# Bardeen's effective-mass formula in the spherical cell

**The statement.** Replace the atomic cell of a monatomic crystal by a sphere of radius $r_s$ and equal volume $\Omega=4\pi r_s^3/3$, and let the periodic part of the Bloch function join onto itself across the sphere. Let the band start at $\mathbf k=0$ from a nondegenerate s state $\psi_0$ of energy $E_0$. Expand in powers of $k$. The first-order correction is a p wave, and the second-order energy reduces to surface values:

$$E(k)=E_0+\alpha\,\frac{\hbar^2k^2}{2m}+O(k^4),\qquad \alpha\equiv\frac{m}{m^*}=\gamma D_1, \tag{1}$$

$$\gamma=\Omega\,|\psi_0(r_s)|^2,\qquad D_1=\left[\frac{rR_1'(r)}{R_1(r)}\right]_{r=r_s}. \tag{2}$$

Here $m$ is the electron mass, $m^*$ is the effective mass, $\psi_0$ is normalised to one in the sphere, and $R_1$ is the regular radial p solution at the energy $E_0$. A prime denotes the derivative of a function with respect to its argument. In Rydberg units, where $\hbar=2m=1$, the band reads $E_0+\alpha k^2$ to this order. For the lowest band, the empty lattice gives $\alpha=1$, and a weak potential leaves $\alpha$ close to 1.

### 1. At "a sphere": the premises

- **P1.** One electron obeys the nonrelativistic Schrödinger equation with $H=-\hbar^2\nabla^2/2m+V$. The potential is real, local, independent of energy and the same for all angular momenta. The origin is the nucleus of the single atom in the primitive cell.
- **P2.** In the sphere, $V$ is a function of $r$ alone. It is piecewise continuous, and bounded apart from a possible $1/r$ singularity at the origin.
- **P3.** Lattice periodicity is represented by the boundary conditions (6) below.
- **P4.** At $\mathbf k=0$ the level $E_0$ is nondegenerate, and its eigenfunction is spherically symmetric.

Equation (1) is the small-$k$ expansion of the problem that these four premises define.

Measure energies from $E_0$ and absorb the factor $2m/\hbar^2$:

$$U=\frac{2m}{\hbar^2}(V-E_0),\qquad \varepsilon=\frac{2m}{\hbar^2}(E-E_0),\qquad \mathcal L=-\nabla^2+U. \tag{3}$$

The Schrödinger equation becomes $\mathcal L\psi=\varepsilon\psi$. On a radial function times a spherical harmonic $Y_{l\mu}$, the operator $\mathcal L$ acts through

$$\mathcal L_l=-\frac1{r^2}\frac{d}{dr}\,r^2\frac{d}{dr}+\frac{l(l+1)}{r^2}+U(r). \tag{4}$$

The regular solution $R_l$ behaves as $r^l$ at the origin and is fixed up to a constant factor, which cancels in $D_1$. Note that $R_1$ is the radial factor of the wave function itself. In terms of the reduced function $P_1=rR_1$, the same quantity is $D_1=r_sP_1'(r_s)/P_1(r_s)-1$.

For two radial functions $a$ and $b$, the potential and centrifugal terms cancel in $a\mathcal L_lb-b\mathcal L_la$, and $r^2$ times the remainder is $-[r^2(ab'-ba')]'$. If both functions are regular at the origin and have continuous first derivatives, integration gives

$$\int_0^{r_s}r^2\,(a\,\mathcal L_lb-b\,\mathcal L_la)\,dr=-r_s^2\,\big[ab'-ba'\big]_{r_s}. \tag{5}$$

### 2. At "join onto itself": values and slopes

Write the Bloch function as $\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$. In the Wigner–Seitz polyhedron, opposite faces are connected by a lattice vector and have opposite outward normals. A periodic function with a continuous gradient therefore has equal values, and opposite outward derivatives, at corresponding points of the two faces. Premise P3 transfers this rule to the sphere by pairing antipodal points. For every unit vector $\mathbf n$,

$$u(r_s\mathbf n)=u(-r_s\mathbf n),\qquad \partial_ru(r_s\mathbf n)=-\partial_ru(-r_s\mathbf n). \tag{6}$$

On the surface, then, $u$ is even under inversion and $\partial_ru$ is odd. Expand $u=\sum u_{l\mu}(r)Y_{l\mu}(\mathbf n)$ and use $Y_{l\mu}(-\mathbf n)=(-1)^lY_{l\mu}(\mathbf n)$. The first condition is met identically by the even waves and constrains the odd ones. The second is met identically by the odd waves and constrains the even ones. Each partial wave thus receives one condition:

$$u_{l\mu}(r_s)=0\quad(l\text{ odd}),\qquad u_{l\mu}'(r_s)=0\quad(l\text{ even}). \tag{7}$$

These conditions also justify integration by parts. Let $A$ and $B$ obey (6), let $\theta$ be the angle from the $z$ axis, and let volume integrals run over the sphere. Green's and Gauss's theorems give

$$\int\big[A^*\mathcal LB-(\mathcal LA)^*B\big]\,d^3r=\oint\big(B\,\partial_rA^*-A^*\partial_rB\big)\,dS=0, \tag{8}$$

$$\int\big[A^*\partial_zB+(\partial_zA^*)B\big]\,d^3r=\oint A^*B\cos\theta\,dS=0. \tag{9}$$

Both surface integrals vanish because their integrands are odd under $\mathbf n\to-\mathbf n$. Hence $\mathcal L$ and $-i\partial_z$ are Hermitian on the functions that obey (6).

### 3. At "a nondegenerate s state": two denominators that cannot vanish

For $l=0$, condition (7) is the Wigner–Seitz condition of zero slope. The radial equation is real, so $\psi_0$ can be chosen real:

$$\mathcal L_0\psi_0=0,\qquad \psi_0'(r_s)=0,\qquad 4\pi\int_0^{r_s}r^2\psi_0^2\,dr=1. \tag{10}$$

The mean of $\psi_0^2$ over the sphere is $1/\Omega$. The factor $\gamma$ is therefore the probability density at the surface divided by its mean over the cell.

The value $\psi_0(r_s)$ is not zero. If it were, value and slope would both vanish at $r_s$, and the uniqueness theorem for the radial equation would make $\psi_0$ vanish everywhere. Thus $\gamma>0$.

The value $R_1(r_s)$ is not zero either. If it were, $R_1\cos\theta$ would obey (7) and would be a second eigenfunction at $E_0$, contrary to P4. Thus $D_1$ is finite.

### 4. At "expand in powers of k": which function is expanded

A rotation carries antipodal pairs into antipodal pairs and leaves $V$ unchanged. The energy therefore does not depend on the direction of $\mathbf k$, and the effective mass is a scalar. Take $\mathbf k$ along $z$ and let $k$ have either sign. Inserting $\psi_k=e^{ikz}u_k$ into the Schrödinger equation gives

$$\big(\mathcal L-2ik\,\partial_z+k^2\big)u_k=\varepsilon(k)\,u_k. \tag{11}$$

The function to expand is $u_k$, because its boundary conditions do not contain $k$. All dependence on $k$ then sits in a Hermitian perturbation that is bounded relative to $\mathcal L$. The spectrum in the finite sphere is discrete, so the nondegenerate level $E_0$ is isolated. By the Rellich–Kato theorem, the eigenvalue and eigenfunction are then power series in $k$ near $k=0$.

Inversion preserves (6) and turns $k$ into $-k$ in (11). So $\varepsilon(k)$ is even, which accounts for the remainder $O(k^4)$ in (1). Write

$$u_k=\psi_0+ik\,w+k^2u_2+\dots,\qquad \varepsilon=\alpha k^2+\dots$$

Each coefficient obeys (6) separately. Fix the normalisation and phase of $u_k$ by taking the corrections orthogonal to $\psi_0$. The terms of order $k$ and $k^2$ in (11) are

$$\mathcal Lw=2\,\partial_z\psi_0=2\psi_0'\cos\theta, \tag{12}$$

$$\mathcal Lu_2=-2\,\partial_zw+(\alpha-1)\psi_0. \tag{13}$$

### 5. At "a p wave": why it is taken at the energy of the s state

The product rule gives $\nabla^2(z\psi_0)=z\nabla^2\psi_0+2\partial_z\psi_0$. The local potential commutes with $z$, and $\mathcal L\psi_0=0$, so

$$\mathcal L(z\psi_0)=-2\,\partial_z\psi_0,\qquad\text{that is,}\qquad \mathcal L_1(r\psi_0)=-2\psi_0'. \tag{14}$$

Thus $-z\psi_0$ solves the differential equation (12). It is an $l=1$ wave with the nonzero radial value $-r_s\psi_0(r_s)$ at the surface, so it violates (7).

The repair is a solution of the homogeneous equation with the same angular factor $\cos\theta$. That equation is $\mathcal L_1R_1=0$, and by (3) it is the radial p equation at the energy $E_0$. The function $R_1$ is not an eigenfunction of the cell: it is integrated outward from the origin at a prescribed energy, with no condition at $r_s$. Its amplitude is chosen to cancel the surface value of $-z\psi_0$:

$$w=g(r)\cos\theta,\qquad g=f-r\psi_0,\qquad f(r)=r_s\psi_0(r_s)\,\frac{R_1(r)}{R_1(r_s)}. \tag{15}$$

Comment 3 allows the division. The surface values needed below are

$$f(r_s)=r_s\psi_0(r_s),\qquad f'(r_s)=D_1\psi_0(r_s),$$

$$g(r_s)=0,\qquad g'(r_s)=(D_1-1)\,\psi_0(r_s).$$

No other partial wave can enter at this order. The difference of two solutions of (12) that obey (6) is an eigenfunction at $E_0$, hence a multiple of $\psi_0$ by P4, and orthogonality to $\psi_0$ sets that multiple to zero.

When the factor $e^{ikz}$ is restored, its linear term cancels the part $-z\psi_0$ of $w$:

$$\psi_k=\psi_0+ik\,f(r)\cos\theta+O(k^2).$$

### 6. At "the second-order energy": why $u_2$ need not be found

Multiply (13) by $\psi_0$ and integrate over the sphere. Both $\psi_0$ and $u_2$ obey (6), so (8) moves $\mathcal L$ onto $\psi_0$, and the left side vanishes. With (9), the rest gives

$$\alpha=1+2\int\psi_0\,\partial_zw\,d^3r=1-2\int w\,\partial_z\psi_0\,d^3r.$$

The last integrand is $g\psi_0'\cos^2\theta$, and the integral of $\cos^2\theta$ over directions is $4\pi/3$. Therefore

$$\alpha=1-\frac{8\pi}{3}\int_0^{r_s}r^2g\,\psi_0'\,dr. \tag{16}$$

The leading 1 comes from the term $k^2$ in (11). The integral is the second-order effect of the term $-2ik\,\partial_z$.

### 7. At "reduces to surface values": the two integrals

Insert $g=f-r\psi_0$ into (16) and treat the two parts separately.

The part containing $r\psi_0$ is integrated by parts, with $\psi_0\psi_0'=\tfrac12(\psi_0^2)'$ and the normalisation (10):

$$\frac{8\pi}{3}\int_0^{r_s}r^3\psi_0\psi_0'\,dr=\frac{4\pi}{3}r_s^3\psi_0(r_s)^2-4\pi\int_0^{r_s}r^2\psi_0^2\,dr=\gamma-1. \tag{17}$$

For the part containing $f$, use (5) with $l=1$, $a=f$ and $b=r\psi_0$. On the left, $\mathcal L_1f=0$ and $\mathcal L_1b=-2\psi_0'$ by (14). On the right, $b(r_s)=r_s\psi_0(r_s)$, and the zero slope of $\psi_0$ gives $b'(r_s)=\psi_0(r_s)$. With the surface values of $f$,

$$-2\int_0^{r_s}r^2f\psi_0'\,dr=-r_s^2\big[r_s\psi_0(r_s)^2-r_sD_1\psi_0(r_s)^2\big]=r_s^3\psi_0(r_s)^2\,(D_1-1).$$

Multiplication by $4\pi/3$ turns this into

$$-\frac{8\pi}{3}\int_0^{r_s}r^2f\psi_0'\,dr=\gamma\,(D_1-1). \tag{18}$$

Adding (17) and (18) to the leading 1 of (16) gives

$$\alpha=1+(\gamma-1)+\gamma(D_1-1)=\gamma D_1,$$

which is (1). The free-electron term has cancelled against the normalisation integral in (17). Since $\gamma>0$, the effective mass has the sign of $D_1$ whenever $D_1\ne0$.

### 8. At the factor $\gamma$: the same result from matching partial waves

Let $R_0(r;\varepsilon)$ be the regular s solution at the scaled energy $\varepsilon$, chosen smooth in $\varepsilon$ and equal to $\psi_0$ at $\varepsilon=0$. Define $D_0(\varepsilon)=[rR_0'/R_0]_{r_s}$, so that $D_0(0)=0$. A dot denotes $\partial/\partial\varepsilon$ at $\varepsilon=0$.

Differentiating $\mathcal L_0R_0=\varepsilon R_0$ gives $\mathcal L_0\dot R_0=\psi_0$. Equation (5) with $a=\psi_0$ and $b=\dot R_0$ then reads $1/4\pi=-r_s^2\psi_0(r_s)\dot R_0'(r_s)$. Because $\psi_0'(r_s)=0$,

$$\dot D_0=\frac{r_s\dot R_0'(r_s)}{\psi_0(r_s)}=-\frac{r_s^2}{3\gamma}. \tag{19}$$

So $\gamma$ measures the change of energy needed to produce a given small change in the s logarithmic derivative.

The change that the boundary conditions demand follows from the series for $e^{ikz}u_k$:

$$\psi_k=\psi_0+ikf\cos\theta+k^2\big(u_2-zw-\tfrac12z^2\psi_0\big)+\dots$$

Average over directions, and denote that average by a bar. The p wave drops out and $\cos^2\theta$ averages to $1/3$:

$$\bar\psi_k=\psi_0+k^2\big(\bar u_2-\tfrac13rg-\tfrac16r^2\psi_0\big)+\dots$$

At the surface $\bar u_2'=0$ by (7). The other two terms in the bracket have the slopes $-\tfrac13r_s(D_1-1)\psi_0(r_s)$ and $-\tfrac13r_s\psi_0(r_s)$, whose sum is $-\tfrac13r_sD_1\psi_0(r_s)$. The function $\psi_k$ solves a Schrödinger equation with a spherical potential, so its s component $\bar\psi_k$ is a multiple of $R_0(r;\varepsilon(k))$. To order $k^2$, therefore,

$$D_0\big(\varepsilon(k)\big)=-\tfrac13(kr_s)^2D_1. \tag{20}$$

To the same order the left side is $\dot D_0\,\alpha k^2$, and (19) gives $\alpha=\gamma D_1$ again. The two factors now have separate meanings. The p wave fixes, through $D_1$, the slope that the s wave must acquire at the surface, and $\gamma$ converts that slope into an energy.

### 9. At "the empty lattice": the check on the boundary conditions

For constant $V$, the lowest state is $\psi_0=\Omega^{-1/2}$ with $E_0=V$. Then $U=0$ and $\gamma=1$. The p equation becomes $(r^2R_1')'=2R_1$, whose regular solution is $R_1=r$. Hence $D_1=1$ and $\alpha=1$.

In this case $f=r\psi_0$, so the correction $w$ vanishes. Indeed a constant $u_k$ satisfies (6) and solves (11) with $\varepsilon=k^2$ for every $k$. The spherical boundary conditions reproduce the whole free-electron parabola.

### 10. At "close to 1": the first-order changes cancel

Write $V=\langle V\rangle+\delta V$, where $\langle V\rangle$ is the volume average over the sphere. Follow the lowest state and count orders in $\delta V$. First-order perturbation theory about the constant function gives $E_0=\langle V\rangle+O(\delta V^2)$. To first order, $U$ is therefore $U_1=2m\,\delta V/\hbar^2$. Define the dimensionless moment

$$\eta=-\frac1{r_s^3}\int_0^{r_s}r^4U_1\,dr. \tag{21}$$

For the s state put $\psi_0=\Omega^{-1/2}(1+\chi)$. To first order, (10) requires

$$(r^2\chi')'=r^2U_1,\qquad \chi'(r_s)=0,\qquad \int_0^{r_s}r^2\chi\,dr=0.$$

Multiply the first equation by $r^2$ and integrate by parts twice:

$$\int_0^{r_s}r^4U_1\,dr=r_s^4\chi'(r_s)-2r_s^3\chi(r_s)+6\int_0^{r_s}r^2\chi\,dr=-2r_s^3\chi(r_s).$$

Thus $\gamma=1+2\chi(r_s)=1+\eta$ to first order.

For the p wave use (5) with $a=r$ and $b=R_1$. Since $\mathcal L_1r=Ur$, this gives

$$r_s^2R_1(r_s)\,(D_1-1)=\int_0^{r_s}r^3UR_1\,dr.$$

The right side is already of first order, so $R_1$ may be replaced by $r$ on both sides. The result is $D_1=1-\eta$ to first order. Together,

$$\gamma=1+\eta+O(\delta V^2),\qquad D_1=1-\eta+O(\delta V^2),\qquad \alpha=1+O(\delta V^2). \tag{22}$$

Each factor departs from 1 in first order when $\eta\neq0$, while their product has no first-order term.

### 11. At $\alpha$: on which side of 1 it lies

Suppose that $\psi_0$ obeys (10) and has no node. Any function that obeys (6) can then be written as $\psi_0\phi$, and $\phi$ obeys (6) too, because $\psi_0$ is spherical and has zero slope at the surface. From $\mathcal L\psi_0=0$ it follows that $\mathcal L(\psi_0\phi)=-\psi_0^{-1}\nabla\cdot(\psi_0^2\nabla\phi)$. Multiply by $\psi_0\phi^*$ and integrate by parts. The surface integrand $\psi_0^2\phi^*\partial_r\phi$ is odd, so

$$\int\psi_0\phi^*\,\mathcal L(\psi_0\phi)\,d^3r=\int\psi_0^2\,|\nabla\phi|^2\,d^3r. \tag{23}$$

The right side is positive unless $\phi$ is constant. A nodeless $\psi_0$ is therefore the lowest state and is nondegenerate, so it satisfies P4.

Now take $\phi=w/\psi_0$. Comment 6, followed by (12) and (23), gives

$$1-\alpha=2\int w\,\partial_z\psi_0\,d^3r=\int w\,\mathcal Lw\,d^3r=\int\psi_0^2\,|\nabla\phi|^2\,d^3r\ge0.$$

Equality requires a constant $\phi$, which must be zero because $w$ vanishes on the surface. Then (12) makes $\psi_0$ constant, and (10) makes $V$ constant.

For a lower bound, write $2w\,\partial_z\psi_0=\phi\,\partial_z(\psi_0^2)$ and integrate by parts to obtain $1-\alpha=-\int\psi_0^2\,\partial_z\phi\,d^3r$. With $\mathbf e_z$ the unit vector along $z$,

$$\int\psi_0^2\,|\mathbf e_z+\nabla\phi|^2\,d^3r=1-2(1-\alpha)+(1-\alpha)=\alpha.$$

The left side could vanish only if $\phi+z$ were constant, which contradicts $\phi=0$ on the surface. Hence

$$0<\alpha<1\qquad\text{for a nodeless }\psi_0\text{ and a nonconstant }V. \tag{24}$$

Whether or not $\psi_0$ has nodes, $w$ can be expanded in the orthonormal eigenfunctions $|n\rangle$ of the cell at $k=0$, with energies $E_n$ and scaled energies $\varepsilon_n$. By (12) the coefficients are $2\langle n|\partial_z|0\rangle/\varepsilon_n$ for $n\ne0$. Inserting them into $\alpha=1-2\int w\,\partial_z\psi_0\,d^3r$, with $p_z=-i\hbar\partial_z$, gives

$$\gamma D_1=1-\frac2m\sum_{n\ne0}\frac{|\langle n|p_z|0\rangle|^2}{E_n-E_0}. \tag{25}$$

Bardeen's product is thus the closed form of the second-order $\mathbf k\cdot\mathbf p$ sum for the spherical cell. Since $\partial_z\psi_0$ is proportional to $\cos\theta$, the sum runs over the p levels, the energies at which the regular p solution vanishes at $r_s$. A p level above $E_0$ lowers $\alpha$, and one below $E_0$ raises it. A value $\alpha>1$ therefore requires a p level below $E_0$ and, by (24), a node in $\psi_0$.

### 12. At the numbers: a sodium-like model cell

Model the conduction electron of sodium by a spherical cell in which the ion core is a repulsive step:

$$V(r)=V_0\quad(r<r_c),\qquad V(r)=0\quad(r_c<r\le r_s).$$

The assumed parameters are $r_s$ = 0.21 nm, $r_c$ = 0.1 nm and $V_0$ = 5 eV. All results below belong to this model.

With $\rho=r_c/r_s$, the mean potential is $\langle V\rangle=V_0\rho^3$ = 0.540 eV. The lowest level lies above zero because the potential is nonnegative and not identically zero. It lies below $\langle V\rangle$ by the Rayleigh–Ritz principle with a constant trial function. The wave numbers

$$q=\frac{\sqrt{2mE_0}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E_0)}}{\hbar}$$

are therefore real.

**The s state.** Put $S(r)=\psi_0(r)/\psi_0(r_s)$. The outer solution with unit value and zero slope at $r_s$, and the regular inner solution that meets it at $r_c$, are

$$S=\frac{qr_s\cos q(r_s-r)-\sin q(r_s-r)}{qr}\quad(r\ge r_c),$$

$$S=S(r_c)\,\frac{r_c\sinh\kappa r}{r\sinh\kappa r_c}\quad(r\le r_c).$$

With $d=r_s-r_c$, continuity of $(rS)'/(rS)$ at $r_c$ requires

$$\kappa\coth\kappa r_c=q\,\frac{\cos qd+qr_s\sin qd}{qr_s\cos qd-\sin qd}. \tag{26}$$

The root between zero and $\langle V\rangle$ is $E_0$ = 0.457 eV, for which $qr_s$ = 0.728 and $\kappa r_s$ = 2.29.

Here $qd$ = 0.381 is less than $\pi/2$, so $rS$ increases throughout the outer region. The value $S(r_c)$ = 0.876 is positive. The state is therefore nodeless, and P4 holds by comment 11. The normalisation (10) gives

$$\gamma=\frac{r_s^3}{3\int_0^{r_s}r^2S^2\,dr}.$$

**The p wave at the same energy.** The spherical Bessel functions needed are

$$i_1(x)=\frac{x\cosh x-\sinh x}{x^2},\qquad j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x},\qquad y_1(x)=-\frac{\cos x}{x^2}-\frac{\sin x}{x}.$$

Inside the core $R_1$ is proportional to $i_1(\kappa r)$, and outside it is $j_1(qr)+t\,y_1(qr)$. With $\Lambda=\kappa\,i_1'(\kappa r_c)/i_1(\kappa r_c)$, continuity of the logarithmic derivative at $r_c$ fixes $t$, and (2) then gives $D_1$:

$$t=-\frac{q\,j_1'(qr_c)-\Lambda\,j_1(qr_c)}{q\,y_1'(qr_c)-\Lambda\,y_1(qr_c)},\qquad D_1=qr_s\,\frac{j_1'(qr_s)+t\,y_1'(qr_s)}{j_1(qr_s)+t\,y_1(qr_s)}.$$

**Results.**

| Quantity | Model value |
|---|---|
| Mixing coefficient $t$ | 0.00106 |
| Surface density ratio $\gamma$ | 1.0815 |
| Logarithmic derivative $D_1$ | 0.9202 |
| $\alpha=\gamma D_1$, from (1) | 0.9952 |
| $\alpha$ from the volume integral (16) | 0.9952 |
| $m^*/m=1/\alpha$ | 1.0048 |

For the step, (21) gives $\eta=2mV_0r_s^2(\rho^3-\rho^5)/5\hbar^2$ = 0.0966. Its positive sign means, by (22), that a weak repulsive core raises $\gamma$ and lowers $D_1$. The full solution departs from 1 in the same directions: $\gamma-1$ = 0.0815 and $1-D_1$ = 0.0798. The product falls short of 1, as (24) requires, by $1-\alpha$ = 0.0048, which is less than a tenth of the departure of either factor.

The core height $V_0$ is varied in the figure, which shows $\gamma$, $D_1$ and their product $\alpha$ at fixed $r_s$ = 0.21 nm and $r_c$ = 0.1 nm. For a weak core the two factors move apart along the first-order lines $1\pm\eta$ of (22), and for a higher core they depart from 1 by less than those lines predict. Their product has no linear term in $V_0$ and stays just below 1 over the whole range.

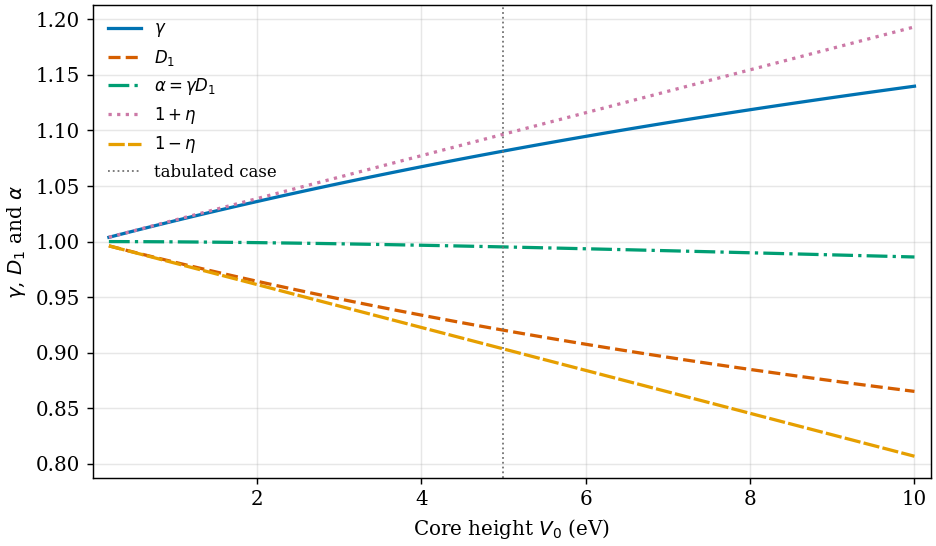

